# Master formula and Van Hove correlation functions

## Conventions and premises

A neutron of mass $m$ is scattered from wave vector $\mathbf k$ to $\mathbf k'$, with energies $E=\hbar^2k^2/2m$ and $E'=\hbar^2k'^2/2m$. The transfers to the sample are

$$\mathbf Q=\mathbf k-\mathbf k',\qquad \hbar\omega=E-E',$$

so $\omega>0$ means that the neutron loses energy. The sample holds $N$ nuclei at positions $\mathbf R_j$. Its Hamiltonian $H$ has eigenstates $|\lambda\rangle$ and energies $E_\lambda$. It is in thermal equilibrium, with normalised populations $p_\lambda\propto e^{-\beta E_\lambda}$, $\beta=1/k_BT$, and averages $\langle X\rangle=\sum_\lambda p_\lambda\langle\lambda|X|\lambda\rangle$. Spins are in units of $\hbar$. Line widths are half widths at half maximum, in energy.

- **P1.** The neutron is scattered once, by the nuclei, without absorption. The golden rule is applied with the Fermi pseudopotential
$$V(\mathbf r)=\frac{2\pi\hbar^2}{m}\sum_j b_j\,\delta(\mathbf r-\mathbf R_j).$$
The bound scattering length $b_j$ is a Hermitian operator on the spins of the neutron and of nucleus $j$.
- **P2.** The beam is unpolarised and the final spin is not analysed.
- **P3.** The nuclei are distinguishable and $H$ does not act on their spins. The spins are randomly oriented, independently of one another and of the positions.

## Problem 1. From the golden rule to a cross section

Find the cross section of the whole sample per unit solid angle and unit final energy as a sum over sample states.

**Solution.** Normalise the neutron waves in a box of volume $\mathcal V$, as $e^{i\mathbf k\cdot\mathbf r}/\sqrt{\mathcal V}$. Let $\chi$ label the joint spin state of the neutron and all nuclei, with probability $p_\chi$. The delta functions in $V$ remove the integral over the neutron coordinate:

$$\langle\mathbf k'\lambda'\chi'|V|\mathbf k\lambda\chi\rangle=\frac{2\pi\hbar^2}{m\mathcal V}\langle\lambda'\chi'|A|\lambda\chi\rangle,\qquad A=\sum_jb_j\,e^{i\mathbf Q\cdot\mathbf R_j}.$$

The rate into one final state is $2\pi/\hbar$ times the squared modulus of this element times $\delta(E_{\lambda'}-E_\lambda-\hbar\omega)$. With $dE'=\hbar^2k'\,dk'/m$, the number of final plane waves is

$$\frac{\mathcal V k'^2\,dk'\,d\Omega}{(2\pi)^3}=\frac{\mathcal V mk'}{(2\pi)^3\hbar^2}\,dE'\,d\Omega .$$

A cross section is a rate divided by the incident flux, here $\hbar k/m\mathcal V$. The factors combine to

$$\frac{2\pi}{\hbar}\left(\frac{2\pi\hbar^2}{m\mathcal V}\right)^2\frac{\mathcal V mk'}{(2\pi)^3\hbar^2}\,\frac{m\mathcal V}{\hbar k}=\frac{k'}{k}.$$

Sum over final states and average over initial states:

$$\frac{d^2\sigma}{d\Omega\,dE'}=\frac{k'}{k}\sum_{\lambda\chi}p_\lambda p_\chi\sum_{\lambda'\chi'}\left|\langle\lambda'\chi'|A|\lambda\chi\rangle\right|^2\delta(E_{\lambda'}-E_\lambda-\hbar\omega).\tag{1}$$

For one fixed nucleus without spin, (1) is $b^2\delta(\hbar\omega)$. Its total cross section is therefore $4\pi b^2$.

## Problem 2. Removing the final states

Turn (1) into the Fourier transform of a time correlation function.

**Solution.** Write the energy delta function as

$$\delta(E_{\lambda'}-E_\lambda-\hbar\omega)=\frac1{2\pi\hbar}\int_{-\infty}^{\infty}dt\;e^{-i\omega t}\,e^{i(E_{\lambda'}-E_\lambda)t/\hbar}.$$

The last exponential turns $A$ into the Heisenberg operator $A(t)=e^{iHt/\hbar}Ae^{-iHt/\hbar}$:

$$e^{i(E_{\lambda'}-E_\lambda)t/\hbar}\langle\lambda'\chi'|A|\lambda\chi\rangle=\langle\lambda'\chi'|A(t)|\lambda\chi\rangle .$$

The other factor of the squared modulus is $\langle\lambda\chi|A^\dagger|\lambda'\chi'\rangle$. Completeness of the final states leaves $\langle\lambda\chi|A^\dagger(0)A(t)|\lambda\chi\rangle$. By P3 the $b_j$ do not depend on time, and the spin average, written with a long bar, separates from the thermal average. Define

$$F_{jj'}(\mathbf Q,t)=\left\langle e^{-i\mathbf Q\cdot\mathbf R_j(0)}\,e^{i\mathbf Q\cdot\mathbf R_{j'}(t)}\right\rangle,\qquad S_{jj'}(\mathbf Q,\omega)=\frac1{2\pi\hbar}\int dt\;e^{-i\omega t}F_{jj'}(\mathbf Q,t).\tag{2}$$

Then

$$\frac{d^2\sigma}{d\Omega\,dE'}=\frac{k'}{k}\sum_{jj'}\overline{b_jb_{j'}}\;S_{jj'}(\mathbf Q,\omega).\tag{3}$$

Positions at different times need not commute, so the order of the two exponentials in (2) is to be kept.

## Problem 3. Spin average and master formula

A nucleus of spin $I$ has scattering length $b_+$ for total spin $J=I+\tfrac12$ of neutron and nucleus, and $b_-$ for $J=I-\tfrac12$. Evaluate $\overline{b_jb_{j'}}$ and split (3) into a coherent and an incoherent part.

**Solution.** With neutron spin $\mathbf s$,

$$2\,\mathbf s\cdot\mathbf I=J(J+1)-I(I+1)-\tfrac34 ,$$

which equals $I$ in the first channel and $-(I+1)$ in the second. The operator with eigenvalues $b_\pm$ is thus

$$b=\bar b+2B\,\mathbf s\cdot\mathbf I,\qquad \bar b=\frac{(I+1)b_++Ib_-}{2I+1},\qquad B=\frac{b_+-b_-}{2I+1}.\tag{4}$$

By P2 and P3, terms linear in a spin average to zero. For Cartesian components $\mu,\nu$,

$$\overline{s_\mu s_\nu}=\tfrac14\delta_{\mu\nu},\qquad \overline{I_{j\mu}I_{j'\nu}}=\tfrac13I_j(I_j+1)\,\delta_{jj'}\delta_{\mu\nu}.$$

Hence

$$\overline{b_jb_{j'}}=\bar b_j\bar b_{j'}+\delta_{jj'}B_j^2\,I_j(I_j+1).$$

For each nuclide define

$$\sigma_{\rm coh}=4\pi\bar b^2,\qquad \sigma_{\rm inc}=4\pi B^2I(I+1)=4\pi\left(\overline{b^2}-\bar b^2\right).\tag{5}$$

A nuclide with $I=0$ has $\sigma_{\rm inc}=0$. For a sample with a specified nuclide at each $j$, (3) becomes

$$\frac{d^2\sigma}{d\Omega\,dE'}=\frac{k'}{k}\left[\sum_{jj'}\bar b_j\bar b_{j'}S_{jj'}+\sum_j\frac{\sigma_{{\rm inc},j}}{4\pi}S_{jj}\right].\tag{6}$$

For a sample of one nuclide put

$$S=\frac1N\sum_{jj'}S_{jj'},\qquad S_s=\frac1N\sum_jS_{jj},$$

and form the intermediate scattering functions $F$ and $F_s$ from the $F_{jj'}$ in the same way. The result is the **master formula**

$$\boxed{\frac{d^2\sigma}{d\Omega\,dE'}=\frac{k'}{k}\,N\left[\frac{\sigma_{\rm coh}}{4\pi}\,S(\mathbf Q,\omega)+\frac{\sigma_{\rm inc}}{4\pi}\,S_s(\mathbf Q,\omega)\right]}\tag{7}$$

It holds under P1–P3. The coherent term contains all pairs, $j=j'$ included, and is weighted by the square of the mean scattering length. The incoherent term correlates each nucleus with itself and is weighted by the variance. Both $S$ and $S_s$ have the dimension of an inverse energy, and neither contains the scattering lengths.

## Problem 4. Van Hove correlation functions

Define

$$G(\mathbf r,t)=\frac1N\sum_{jj'}\int d^3r'\,\left\langle\delta\big(\mathbf r'-\mathbf R_j(0)\big)\,\delta\big(\mathbf r'+\mathbf r-\mathbf R_{j'}(t)\big)\right\rangle ,\tag{8}$$

and let $G_s$ be the part with $j=j'$. Show that $S$ and $S_s$ are their space-time Fourier transforms. Find the integrals of $S$ and $S_s$ over energy at fixed $\mathbf Q$.

**Solution.** Multiply (8) by

$$e^{i\mathbf Q\cdot\mathbf r}=e^{-i\mathbf Q\cdot\mathbf r'}\,e^{i\mathbf Q\cdot(\mathbf r'+\mathbf r)}$$

and integrate over $\mathbf r$ at fixed $\mathbf r'$. The second delta function gives $e^{i\mathbf Q\cdot\mathbf R_{j'}(t)}$. The integral over $\mathbf r'$ then gives $e^{-i\mathbf Q\cdot\mathbf R_j(0)}$, standing on its left as in (2). So the spatial transforms of $G$ and $G_s$ are $F$ and $F_s$, and

$$\boxed{\begin{aligned}S(\mathbf Q,\omega)&=\frac1{2\pi\hbar}\int dt\int d^3r\;e^{i(\mathbf Q\cdot\mathbf r-\omega t)}\,G(\mathbf r,t),\\ S_s(\mathbf Q,\omega)&=\frac1{2\pi\hbar}\int dt\int d^3r\;e^{i(\mathbf Q\cdot\mathbf r-\omega t)}\,G_s(\mathbf r,t).\end{aligned}}\tag{9}$$

Since $\int e^{-i\omega t}\,d(\hbar\omega)=2\pi\hbar\,\delta(t)$, integration over energy selects $t=0$:

$$\int S_{jj'}(\mathbf Q,\omega)\,d(\hbar\omega)=F_{jj'}(\mathbf Q,0).\tag{10}$$

At equal times all positions commute, and the integral in (8) can be done. For a homogeneous isotropic fluid of number density $n$,

$$G_s(\mathbf r,0)=\delta(\mathbf r),\qquad G(\mathbf r,0)=\delta(\mathbf r)+n\,g(r),$$

where the terms $j\ne j'$ define the pair distribution function $g$. Write $g=1+(g-1)$. The constant transforms to $(2\pi)^3n\,\delta(\mathbf Q)$, which is forward scattering. For $\mathbf Q\neq0$ the sum rules are

$$\int S_s\,d(\hbar\omega)=1,\qquad \int S\,d(\hbar\omega)=1+n\int d^3r\,[g(r)-1]\,e^{i\mathbf Q\cdot\mathbf r}\equiv S(Q).\tag{11}$$

The area of the coherent spectrum is the static structure factor $S(Q)$. The area of $S_s$ is fixed, so the motion of the nuclei determines how it is spread over energy.

## Problem 5. Detailed balance and classical motion

(a) Relate energy gain to energy loss. (b) Find the meaning of $G$ and $G_s$ for classical trajectories, and the feature of (a) that is lost.

**Solution.** (a) Put $\rho_{\mathbf Q}=\sum_je^{i\mathbf Q\cdot\mathbf R_j}$. Reversing the steps of Problem 2 gives

$$S(\mathbf Q,\omega)=\frac1N\sum_{\lambda\lambda'}p_\lambda\left|\langle\lambda'|\rho_{\mathbf Q}|\lambda\rangle\right|^2\delta(E_{\lambda'}-E_\lambda-\hbar\omega),$$

so $S$ is real and non-negative. In $S(-\mathbf Q,-\omega)$ use $\rho_{-\mathbf Q}=\rho_{\mathbf Q}^\dagger$ and exchange the labels $\lambda$ and $\lambda'$. The same sum returns, with $p_{\lambda'}$ in place of $p_\lambda$. The delta function sets $p_{\lambda'}=p_\lambda e^{-\beta\hbar\omega}$, whence

$$S(-\mathbf Q,-\omega)=e^{-\beta\hbar\omega}\,S(\mathbf Q,\omega).$$

The argument applied to one nucleus at a time gives the same relation for $S_s$. In an isotropic sample the direction of $\mathbf Q$ drops out, and

$$\frac{S_s(Q,\omega)-S_s(Q,-\omega)}{S_s(Q,\omega)+S_s(Q,-\omega)}=\tanh\frac{\hbar\omega}{2k_BT}.\tag{12}$$

(b) Classical positions commute at all times, so (8) reduces to

$$G(\mathbf r,t)=\frac1N\sum_{jj'}\left\langle\delta\big(\mathbf r-\mathbf R_{j'}(t)+\mathbf R_j(0)\big)\right\rangle .$$

This is the mean density of nuclei at $\mathbf r$ and time $t$, measured from the place where a chosen nucleus was at time zero. Its part $G_s$ is the probability density for the displacement of the chosen nucleus itself, and

$$F_s(\mathbf Q,t)=\left\langle e^{i\mathbf Q\cdot[\mathbf R(t)-\mathbf R(0)]}\right\rangle .\tag{13}$$

Equilibrium averages are unchanged by a shift of time, so $F_s(\mathbf Q,-t)=F_s(-\mathbf Q,t)$. In an isotropic sample $F_s$ is then real and even in $t$, and $S_s$ is even in $\omega$. The classical description drops the asymmetry (12), which is small for $\hbar|\omega|\ll k_BT$. The remaining problems use a further premise.

- **P4.** The sample is an isotropic fluid with classical motion, and $\hbar|\omega|\ll k_BT$.

## Problem 6. Fickian diffusion

For $t>0$ let the displacement obey Fick's law, $\partial G_s/\partial t=D\nabla^2G_s$, with self-diffusion coefficient $D$. Find $F_s$, $G_s$ and $S_s$.

**Solution.** The spatial transform replaces $\nabla^2$ by $-Q^2$:

$$\frac{\partial F_s}{\partial t}=-DQ^2F_s,\qquad F_s(Q,0)=1 .$$

Solve for $t>0$ and continue to $t<0$ as an even function (Problem 5):

$$F_s(Q,t)=e^{-DQ^2|t|},\qquad G_s(r,t)=\frac{e^{-r^2/4D|t|}}{(4\pi D|t|)^{3/2}}.\tag{14}$$

The mean square displacement is $\int r^2G_s\,d^3r=6D|t|$. The two halves of the time axis give

$$S_s=\frac1{2\pi\hbar}\left[\frac1{DQ^2+i\omega}+\frac1{DQ^2-i\omega}\right]=\frac1{\pi\hbar}\,\frac{DQ^2}{\omega^2+(DQ^2)^2}.$$

In terms of energy,

$$\boxed{S_s(Q,\omega)=L(\hbar\omega;\Gamma_0),\qquad L(\hbar\omega;\Gamma)=\frac1\pi\,\frac{\Gamma}{(\hbar\omega)^2+\Gamma^2},\qquad \Gamma_0=\hbar DQ^2}\tag{15}$$

This Lorentzian has unit area, as (11) requires. Its peak height is $1/\pi\Gamma_0$, and it falls to half of that at $\hbar\omega=\pm\Gamma_0$. A plot of the half width against $Q^2$ is a straight line through the origin with slope $\hbar D$.

## Problem 7. Small Q and the memory of the velocity

Replace Fick's law by the following model. The Cartesian velocity components of a particle of mass $M$ are independent stationary Gaussian processes with zero mean and

$$\langle v_x(0)v_x(t)\rangle=\frac{k_BT}{M}\,e^{-|t|/\tau}.$$

Bound the difference between its spectrum and (15).

**Solution.** Take $\mathbf Q$ along $x$. The displacement $\Delta x$ is the time integral of $v_x$, so for $t>0$

$$\langle\Delta x^2\rangle=2\int_0^t(t-t')\,\langle v_x(0)v_x(t')\rangle\,dt'=2D\left[t-\tau\left(1-e^{-t/\tau}\right)\right],\qquad D=\frac{k_BT\,\tau}{M}.$$

The displacement is Gaussian, so (13) gives $F_s=\exp(-Q^2\langle\Delta x^2\rangle/2)$, that is

$$F_s=e^{-DQ^2|t|}\,\exp\left[\eta\left(1-e^{-|t|/\tau}\right)\right],\qquad \eta=DQ^2\tau .$$

The second factor lies between $1$ and $e^\eta$. Thus $F_s$ exceeds the Fickian function by at most $(e^\eta-1)e^{-DQ^2|t|}$. The modulus of a Fourier integral is at most the integral of the modulus, so at every $\omega$

$$\left|S_s-L(\hbar\omega;\Gamma_0)\right|\le\frac{e^\eta-1}{\pi\Gamma_0}.\tag{16}$$

Relative to the peak height, the difference is at most $e^\eta-1$. Now $\eta=(Q\Lambda)^2$, where $\Lambda=\tau\sqrt{k_BT/M}$ is the distance covered at the root mean square of $v_x$ in the memory time. In this model the Lorentzian (15) is therefore reached for $Q\Lambda\ll1$.

## Problem 8. Small Q and the rotation of a molecule

A nucleus in a rigid molecule sits at $\mathbf R=\mathbf X+a\mathbf u$, with $\mathbf u$ a unit vector. The centre $\mathbf X$ obeys Fick's law. Independently of it, $\mathbf u$ diffuses on the unit sphere: its probability density obeys $\partial P/\partial t=D_r\nabla_{\mathbf u}^2P$ and is uniform in equilibrium. (a) Find $S_s$. (b) Bound its half width.

**Solution.** (a) By independence, (13) factorises:

$$F_s=e^{-DQ^2|t|}\,F_{\rm rot},\qquad F_{\rm rot}=\left\langle e^{-ia\mathbf Q\cdot\mathbf u(0)}\,e^{ia\mathbf Q\cdot\mathbf u(t)}\right\rangle .$$

Expand both plane waves in spherical harmonics and spherical Bessel functions $j_\ell$:

$$e^{ia\mathbf Q\cdot\mathbf u}=4\pi\sum_{\ell\mu}i^\ell j_\ell(Qa)\,Y_{\ell\mu}^*(\hat{\mathbf Q})\,Y_{\ell\mu}(\mathbf u).$$

The $Y_{\ell\mu}$ are eigenfunctions of $\nabla^2_{\mathbf u}$ with eigenvalue $-\ell(\ell+1)$. For a given start and $t>0$, the mean of $Y_{\ell\mu}(\mathbf u(t))$ is therefore $e^{-\ell(\ell+1)D_rt}\,Y_{\ell\mu}(\mathbf u(0))$. Average over the start with weight $1/4\pi$. Orthonormality and $\sum_\mu|Y_{\ell\mu}|^2=(2\ell+1)/4\pi$ give

$$F_{\rm rot}=\sum_{\ell=0}^\infty w_\ell\,e^{-\ell(\ell+1)D_r|t|},\qquad w_\ell=(2\ell+1)\,j_\ell^2(Qa).$$

The weights sum to $1$ because $F_{\rm rot}=1$ at $t=0$. Each exponential transforms as in Problem 6:

$$S_s=\sum_{\ell=0}^\infty w_\ell\,L(\hbar\omega;\Gamma_\ell),\qquad \Gamma_\ell=\hbar\left[DQ^2+\ell(\ell+1)D_r\right].\tag{17}$$

The term $\ell=0$ is the Fickian line, with weight

$$w_0=\left(\frac{\sin Qa}{Qa}\right)^2=1-\tfrac13(Qa)^2+\dots$$

(b) Put $x=\hbar\omega/\Gamma_0$ and divide (17) by the height $w_0/\pi\Gamma_0$ of the Fickian line. The result is $1/(1+x^2)+f(x)$, where $f$ collects the terms $\ell\ge1$. These have total weight $1-w_0$ and widths of at least $\Gamma_1$, so

$$0\le f(x)\le f(0)\le\epsilon,\qquad \epsilon=\frac{1-w_0}{w_0}\,\frac{\Gamma_0}{\Gamma_1}.\tag{18}$$

The spectrum decreases with $|x|$. At its half-maximum point,

$$\frac1{1+x^2}=\frac{1+f(0)}2-f(x)\ge\frac{1-\epsilon}2 ,$$

which bounds $x$ from above if $\epsilon<1$. At $x=1$ every Lorentzian in (17) still has at least half its peak height, which bounds $x$ from below. The half width $\Gamma_{1/2}$ of the whole line thus obeys

$$1\le\frac{\Gamma_{1/2}}{\hbar DQ^2}\le\sqrt{\frac{1+\epsilon}{1-\epsilon}}.\tag{19}$$

For $Qa\ll1$ and $DQ^2\ll D_r$, (18) tends to $\epsilon=a^2DQ^4/6D_r$. Rotation takes a weight of order $Q^2$ from the Fickian line, while its relative effect on the half width is at most of order $Q^4$.

## Problem 9. A model of liquid H₂O at small Q

Take a liquid of $N_m$ rigid H₂O molecules under P1–P4. The oxygen nucleus is placed at the centre $\mathbf X$, and each proton moves as in Problem 8. The protons have spin $\tfrac12$ and the oxygen nucleus is taken to have spin $0$. The values in the table are assumed parameters, and all results below are those of this model.

| Assumed parameter | Value |
|---|---|
| proton, $b_+$ | 10 fm |
| proton, $b_-$ | −50 fm |
| oxygen, $b_{\rm O}$ | 6 fm |
| O–H distance $a$ | 1 Å |
| self-diffusion coefficient $D$ | 2 × 10⁻⁹ m²/s |
| rotational diffusion coefficient $D_r$ | 0.1 ps⁻¹ |
| number density of molecules $n$ | 30 nm⁻³ |
| isothermal compressibility $\kappa_T$ | 5 × 10⁻¹⁰ Pa⁻¹ |

The temperature is 300 K, the molecular mass is $M$ = 18 amu and the incident energy is $E$ = 2 meV.

(a) Find the cross sections of the proton. (b) Compare the coherent and incoherent areas as $Q\to0$. (c) Find the incoherent line at $Q$ = 0.1, 0.2 and 0.4 Å⁻¹. (d) Evaluate (12) and (16) at the largest $Q$, and find the diffusion coefficient read from the width there.

**Solution.** (a) For $I=\tfrac12$, (4) and (5) give

$$\bar b_{\rm H}=\tfrac14(3b_++b_-),\qquad B=\tfrac12(b_+-b_-),\qquad \sigma_{\rm inc}=3\pi B^2 .$$

So $\bar b_{\rm H}$ = −5 fm and $B$ = 30 fm, with $\sigma_{\rm coh}$ = 314 fm² and $\sigma_{\rm inc}$ = 8480 fm². The ratio $\sigma_{\rm inc}/\sigma_{\rm coh}$ is 27. Having opposite signs, $b_+$ and $b_-$ partly cancel in $\bar b_{\rm H}$ and add in magnitude in $B$.

(b) There are two nuclides, so use (6). Integrate its square bracket over $\hbar\omega$ at fixed $Q$ with (10), and divide by $N_m$. Each of the two protons contributes $\sigma_{\rm inc}/4\pi$ to the incoherent area, and the oxygen nucleus contributes nothing:

$$A_{\rm inc}=\frac{\sigma_{\rm inc}}{2\pi},\qquad A_{\rm coh}=\frac1{N_m}\left\langle\Big|\sum_j\bar b_j\,e^{i\mathbf Q\cdot\mathbf R_j}\Big|^2\right\rangle .$$

As $Q\to0$ the three nuclei of a molecule acquire the common phase $\mathbf Q\cdot\mathbf X$. Take the orientational correlations to be of finite range. The molecule then scatters in this limit as one particle of length $b_m=2\bar b_{\rm H}+b_{\rm O}$, and $A_{\rm coh}$ tends to $b_m^2$ times the structure factor (11) of the centres. For a classical fluid in equilibrium, with forward scattering excluded, the compressibility relation gives $S(Q\to0)=nk_BT\kappa_T$. Hence

$$A_{\rm coh}\to b_m^2\,nk_BT\kappa_T .$$

Here $b_m$ = −4 fm and $nk_BT\kappa_T$ = 0.0621. The coherent area tends to 0.994 fm², against an incoherent area of 1350 fm². Their ratio is 7.36 × 10⁻⁴, so in this limit the self term of the protons carries nearly all the area.

(c) Both protons have the spectrum (17). The incoherent cross section per molecule is

$$\frac1{N_m}\left(\frac{d^2\sigma}{d\Omega\,dE'}\right)_{\rm inc}=\frac{k'}{k}\,\frac{\sigma_{\rm inc}}{2\pi}\sum_\ell w_\ell\,L(\hbar\omega;\Gamma_\ell),\qquad \frac{k'}{k}=\sqrt{1-\frac{\hbar\omega}{E}}.\tag{20}$$

Widths refer to this spectrum at constant $Q$, after division by $k'/k$. At $\omega=0$ both wave numbers equal 0.982 Å⁻¹, and the scattering angle $\theta$ follows from $Q=2k\sin(\theta/2)$. The peak value of (20) is $(\sigma_{\rm inc}/2\pi)\sum_\ell w_\ell/\pi\Gamma_\ell$. The half width is the root of $S_s(Q,\Gamma_{1/2}/\hbar)=\tfrac12S_s(Q,0)$. The sums are taken through $\ell=2$, which omits a weight of 2.6 × 10⁻⁶ at the largest $Q$.

| $Q$ (Å⁻¹) | 0.1 | 0.2 | 0.4 |
|---|---|---|---|
| $\theta$ (degrees) | 5.83 | 11.7 | 23.5 |
| $\Gamma_0=\hbar DQ^2$ (meV) | 0.00132 | 0.00527 | 0.0211 |
| $\Gamma_1$ (meV) | 0.133 | 0.137 | 0.153 |
| $w_0$ | 0.9967 | 0.9867 | 0.9478 |
| $\epsilon$ | 3.31 × 10⁻⁵ | 5.17 × 10⁻⁴ | 0.00760 |
| $\Gamma_{1/2}/\Gamma_0$ | 1.00003 | 1.00051 | 1.00729 |
| peak value (fm² sr⁻¹ meV⁻¹) | 3.25 × 10⁵ | 8.06 × 10⁴ | 1.95 × 10⁴ |

(d) At $Q$ = 0.4 Å⁻¹ and $\hbar\omega=\Gamma_{1/2}$, the asymmetry (12) that P4 drops is 4.1 × 10⁻⁴.

If the centre is given the velocity memory of Problem 7, the assumed $D$ fixes $\tau=MD/k_BT$ = 0.0144 ps. The factor $F_{\rm rot}$ is positive, so the argument leading to (16) also holds for the whole line. The spectrum then changes by at most $e^\eta-1$ = 4.6 × 10⁻⁴ of its peak height.

Reading the half width as a Fickian width gives $\Gamma_{1/2}/\hbar Q^2$ = 2.015 × 10⁻⁹ m²/s, against the assumed 2 × 10⁻⁹ m²/s. The excess is 0.73 %, and the bound (19) allows 0.76 %.

At all three wave numbers the incoherent spectrum of the model liquid is therefore

$$\frac1{N_m}\left(\frac{d^2\sigma}{d\Omega\,dE'}\right)_{\rm inc}\simeq\frac{k'}{k}\,\frac{\sigma_{\rm inc}}{2\pi}\left(\frac{\sin Qa}{Qa}\right)^2\frac1\pi\,\frac{\hbar DQ^2}{(\hbar\omega)^2+(\hbar DQ^2)^2}.$$

The rotational terms omitted here stay below 1 % of the peak height of $S_s$, and the half width of the whole line gives the self-diffusion coefficient as $D\simeq\Gamma_{1/2}/\hbar Q^2$ to within 1 %.

A narrow Fickian line stands on a low, broad rotational background in the figure, which shows the spectrum (17) and its two parts on a logarithmic scale at $Q$ = 0.4 Å⁻¹, with the assumed $a$, $D$ and $D_r$. The rotational terms supply only 0.75 % of the peak height. The whole line departs visibly from the Fickian term only in the wings, well outside the half width of 0.021 meV.

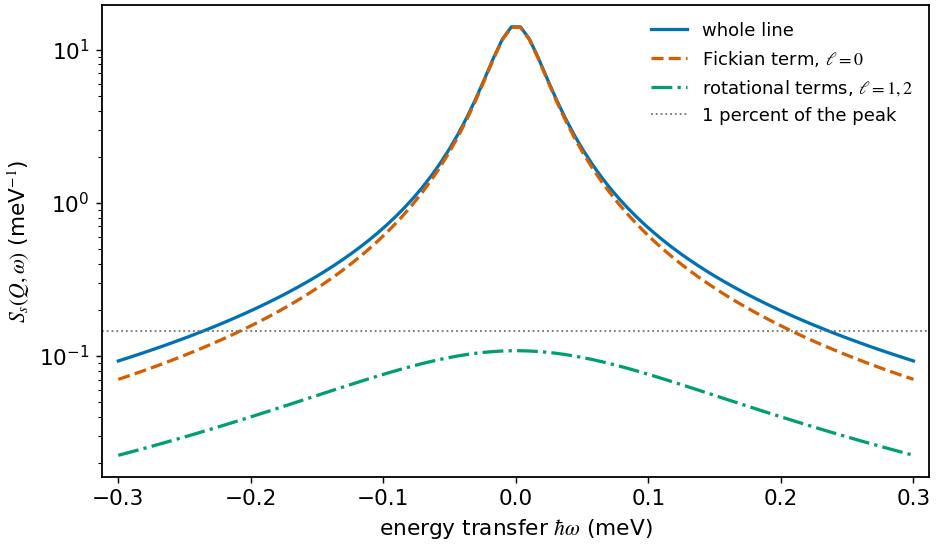

